Water limit for an oxide-free silicon surface in flowing hydrogen

Silicon can give up the oxygen that water brings to it as the gas SiO. The surface stays bare if this gas leaves fast enough. The problems below turn that balance into a limit on the water pressure and apply it to a nitrogen-diluted hydrogen anneal.

Conventions and premises

Gases are ideal, and Si and SiO₂ are pure bulk solids of activity 1 where both are present. Standard Gibbs energies ΔG refer to the pressure p0 = 100000 Pa. R is the gas constant and T the absolute temperature. The subscripts W, S, H and N stand for H₂O, SiO, H₂ and N₂. The pressures pW and pS are taken at the silicon surface, and pB is the water pressure in the bulk gas. The bulk gas carries no SiO. Nitrogen is treated as inert, and SiO as the sole volatile product that contains silicon. "Bare silicon survives" means that SiO₂ in contact with silicon tends to decompose.

Problem 1. The SiO pressure that separates bare from oxidised silicon

For the reaction Si + SiO₂ = 2 SiO, with standard Gibbs energy ΔG, find the SiO pressure at which both solids coexist. Which way does the reaction run below it?

Solution

The solids have activity 1, so the reaction Gibbs energy at a surface pressure pS is

ΔG′ = ΔG + RT ln[(pS/p0)²] = ΔG + 2RT ln(pS/p0).

At coexistence ΔG′ = 0, which gives

p_eq = p0 exp[−ΔG/(2RT)].

The 2 in the denominator comes from the two SiO molecules per formula unit of SiO₂. Substituting p_eq back gives

ΔG′ = 2RT ln(pS/p_eq).

For pS < p_eq this is negative, and the reaction runs to the right: silicon and its oxide turn into gas. For pS > p_eq it runs to the left, and oxide is deposited. Bare silicon therefore survives while pS < p_eq.

Problem 2. The water left at the surface

Water reacts by Si + H₂O = SiO + H₂, with standard Gibbs energy ΔG₁. Assume that this reaction is at equilibrium at the surface and that the hydrogen pressure there equals its bulk value pH. Find pW for a given pS. Does oxidation by water, Si + 2 H₂O = SiO₂ + 2 H₂, lead to the same boundary as Problem 1?

Solution

Two gas molecules form from one, so the equilibrium constant contains one factor p0:

K₁ = exp[−ΔG₁/(RT)] = pS pH/(pW p0).

Hence

pW = b pS, with b = pH/(K₁ p0).

Hydrogen drives the reaction backwards, so the residual water pressure is proportional to pH.

The oxidation reaction is twice the water reaction minus the reaction of Problem 1. Its equilibrium constant is therefore K₁²/K, where K = exp[−ΔG/(RT)] = (p_eq/p0)². The oxide activity in equilibrium with the surface gas is

a = (K₁²/K)(pW/pH)² = (pS/p0)²/K = (pS/p_eq)².

The oxide can persist if a ≥ 1, which means pS ≥ p_eq. Both reactions give the same boundary.

Problem 3. Transport through the laminar layer

A trace gas with diffusivity D flows over a surface that begins to react at x = 0. The distance from the wall is y. Find how the wall flux depends on D.

Premises: the flow is steady, laminar, two-dimensional and isothermal, with constant density. The concentration layer lies inside the region where the velocity along the wall is u = γ(x)y. Diffusion along x, thermal diffusion, gas-phase reactions and the flow caused by the surface reaction itself are left out. The concentration is c_s all along the wall and c_b in the arriving gas.

Solution

Continuity, ∂u/∂x + ∂v/∂y = 0, with v = 0 at the wall gives v = −γ′y²/2, where γ′ = dγ/dx. The scaled concentration θ = (c − c_s)/(c_b − c_s) then obeys

γ y ∂θ/∂x − (γ′y²/2) ∂θ/∂y = D ∂²θ/∂y²,

with θ = 0 at the wall and θ = 1 far from it and at x = 0.

Let S(x) be the integral of √γ from 0 to x, and try a function of the single variable

η = y √γ/(9DS)^(1/3).

The derivatives are ∂θ/∂y = (η/y) dθ/dη and ∂θ/∂x = η [γ′/(2γ) − √γ/(3S)] dθ/dη. The terms with γ′ cancel, and what remains is

d²θ/dη² = −3η² dθ/dη.

One integration gives dθ/dη = C exp(−η³). The integral of exp(−η³) from 0 to ∞ is Γ(4/3), so the condition θ = 1 far from the wall requires C = 1/Γ(4/3).

The flux towards the wall is D ∂c/∂y at y = 0:

J = G(x) D^(2/3) (c_b − c_s), with G = √γ/[Γ(4/3)(9S)^(1/3)].

One power of D comes from Fick's law, and the layer thickness, proportional to D^(1/3), takes back one third. The factor G contains the flow alone and is the same for every trace gas. The result covers a constant wall shear as well as the flat-plate form γ ∝ x^(−1/2).

Problem 4. The water limit

Combine the three results into a limit on the bulk water pressure pB.

Solution

On bare silicon in a steady state no oxygen is stored. Each H₂O molecule that is consumed must release one SiO molecule. With c = p/(RT), the two fluxes from Problem 3 balance at each x:

G D_W^(2/3) (pB − pW) = G D_S^(2/3) pS.

The flow factor G cancels. Flow speed and position therefore drop out, and uniform values of pW and pS satisfy the balance along the whole surface. Define

r = (D_S/D_W)^(2/3).

With pW = b pS from Problem 2,

pB = (r + b) pS.

The survival condition pS < p_eq becomes

pB < p_lim = p_eq [ (D_S/D_W)^(2/3) + pH/(K₁ p0) ].

The first term is the water that transport can carry off as SiO. The second is the water that hydrogen keeps unreacted at the surface. If all arriving water reacts, pW = 0 and the limit reduces to

pB < p_eq (D_S/D_W)^(2/3).

Since b is positive, this shorter condition is sufficient at any hydrogen pressure under the premises used. Between the shorter limit and p_lim, the second term decides.

Problem 5. The diffusivity ratio in a hydrogen–nitrogen mixture

The carrier has a hydrogen mole fraction x_H = 0.1; the rest is nitrogen. The trace gases are left out of this sum. Find D_S/D_W in the mixture and in undiluted hydrogen.

Model: the molecules are rigid spheres with assumed diameters of 0.28 nm for H₂, 0.37 nm for N₂, 0.27 nm for H₂O and 0.34 nm for SiO. Their masses are 2.016, 28.014, 18.015 and 44.084 amu in the same order.

Solution

For a trace gas i in carrier gas j, the first Chapman–Enskog approximation for rigid spheres gives

D_ij = C √(1/m_i + 1/m_j)/(d_i + d_j)²,

where m is the mass, d the diameter, and C is common to all pairs at a given temperature and pressure.

In the mixture both carriers move with one common velocity. The Maxwell–Stefan equation for a trace flux J_i relative to them is

−c_t dx_i/dy = J_i (x_H/D_iH + x_N/D_iN),

where c_t is the total molar concentration and x_N = 1 − x_H. Comparison with Fick's law, J_i = −c_t D_i dx_i/dy, gives

1/D_i = x_H/D_iH + x_N/D_iN.

The common factor C cancels in the ratio, so temperature and total pressure cancel too. The model gives:

Diluted carrier: D_S/D_W = 0.653, r = 0.753
Undiluted hydrogen: D_S/D_W = 0.763, r = 0.835

In this model, dilution slows SiO more than it slows water, and r falls.

Problem 6. The anneal at 950 °C with 1 ppm water

The total pressure is P = 100000 Pa, the carrier is that of Problem 5, and the water content is 1 ppm by mole fraction. Does bare silicon survive?

Thermochemical model: for Si + SiO₂ = 2 SiO, take ΔG = ΔH − TΔS with assumed constants ΔH = 690 kJ/mol and ΔS = 330 J/(mol K). For Si + H₂O = SiO + H₂, take an assumed ΔG₁ = −20 kJ/mol at the anneal temperature. The verdict is that of this model.

Solution

Step 1. With 0 °C = 273.15 K, the temperature is T = 1223.15 K, so ΔG = 286 kJ/mol. Problem 1 gives p_eq = 0.0768 Pa.

Step 2. The equilibrium constant of the water reaction is K₁ = 7.15. With pH = x_H P, the hydrogen term is b = 0.0140.

Step 3. The limit of Problem 4 is

p_lim = p_eq (r + b) = 0.0589 Pa,

which corresponds to 0.589 ppm at this total pressure. The shorter condition, without b, gives 0.0579 Pa.

Step 4. The bulk water pressure is pB = 0.100 Pa. It exceeds p_lim, so bare silicon does not survive. A bare surface would need pS = pB/(r + b) = 0.130 Pa to carry off the oxygen, which is above p_eq. The corresponding oxide activity is (pB/p_lim)² = 2.88, above 1, and oxide is favoured.

Effect of the dilution: in undiluted hydrogen at the same total pressure, r takes its higher value and pH = P. The limit is then 0.0749 Pa. Dilution with nitrogen lowers the limit through both terms, but the stated water content exceeds the undiluted limit as well. Replacing the nitrogen by hydrogen would not save the surface in this model.

Problem 7. Bringing the anneal back below the limit

Keep the water content at 1 ppm and the carrier composition unchanged. Find (a) the total pressure below which bare silicon survives at 950 °C, and (b) a temperature above which it survives at the original total pressure.

Solution

(a) Let x_W be the water mole fraction. Both the bulk water pressure x_W P and the hydrogen pressure x_H P scale with P, while p_eq and r do not. The condition

x_W P < p_eq [ r + x_H P/(K₁ p0) ]

is solved by collecting the terms in P:

P < p_eq r/[ x_W − p_eq x_H/(K₁ p0) ].

The denominator is positive for the present values, so the direction of the inequality is kept. The result is P < 5.85 × 10⁴ Pa. Lower total pressure helps because it reduces the bulk water pressure without changing the SiO pressure that the solids permit.

(b) The shorter condition of Problem 4 is sufficient and needs no value of K₁ at the new temperature. With p_eq written out, it reads

x_W P < r p0 exp[ΔS/(2R) − ΔH/(2RT)].

Taking logarithms and solving for T gives

T > ΔH/{ΔS + 2R ln[r p0/(x_W P)]}.

The denominator is positive here. The result is 1243 K, or 970 °C. Above this temperature the model surface stays bare at the original total pressure and water content.

The third remedy is drier gas. At the original temperature and total pressure, the water content must lie below the 0.589 ppm found in Problem 6.

The water content allowed by the shorter condition rises steeply with temperature, and the marked anneal, where the two straight lines cross, lies above the curve for the original total pressure but below the one for a tenth of it. The curves show r p_eq/P on a logarithmic scale at total pressures of 100000 Pa and 10000 Pa, with the hydrogen fraction held at x_H = 0.1. Below each curve bare silicon survives at that pressure, so hotter, thinner and drier gas all lead towards the safe side.

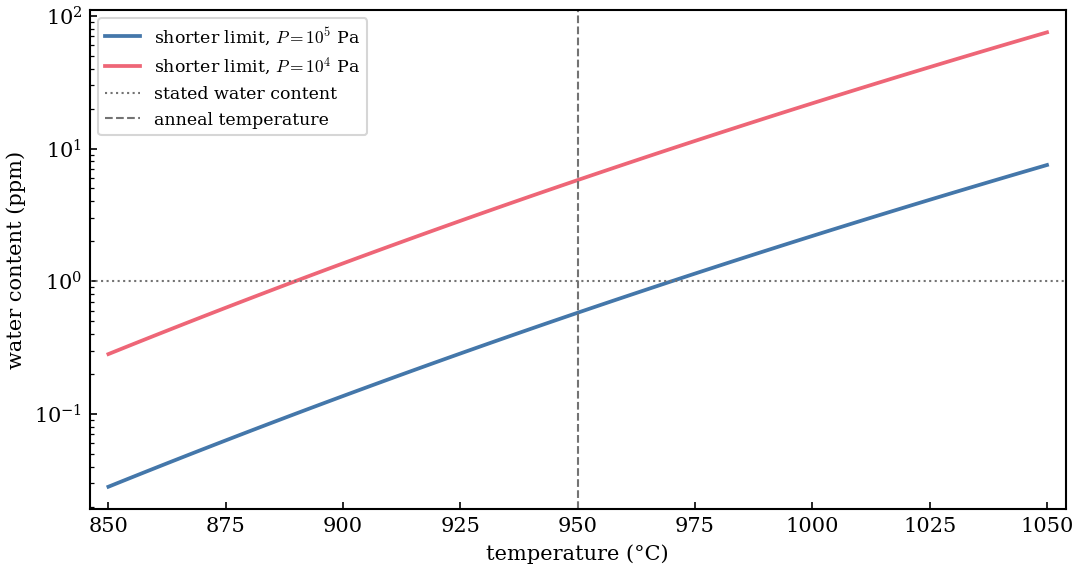

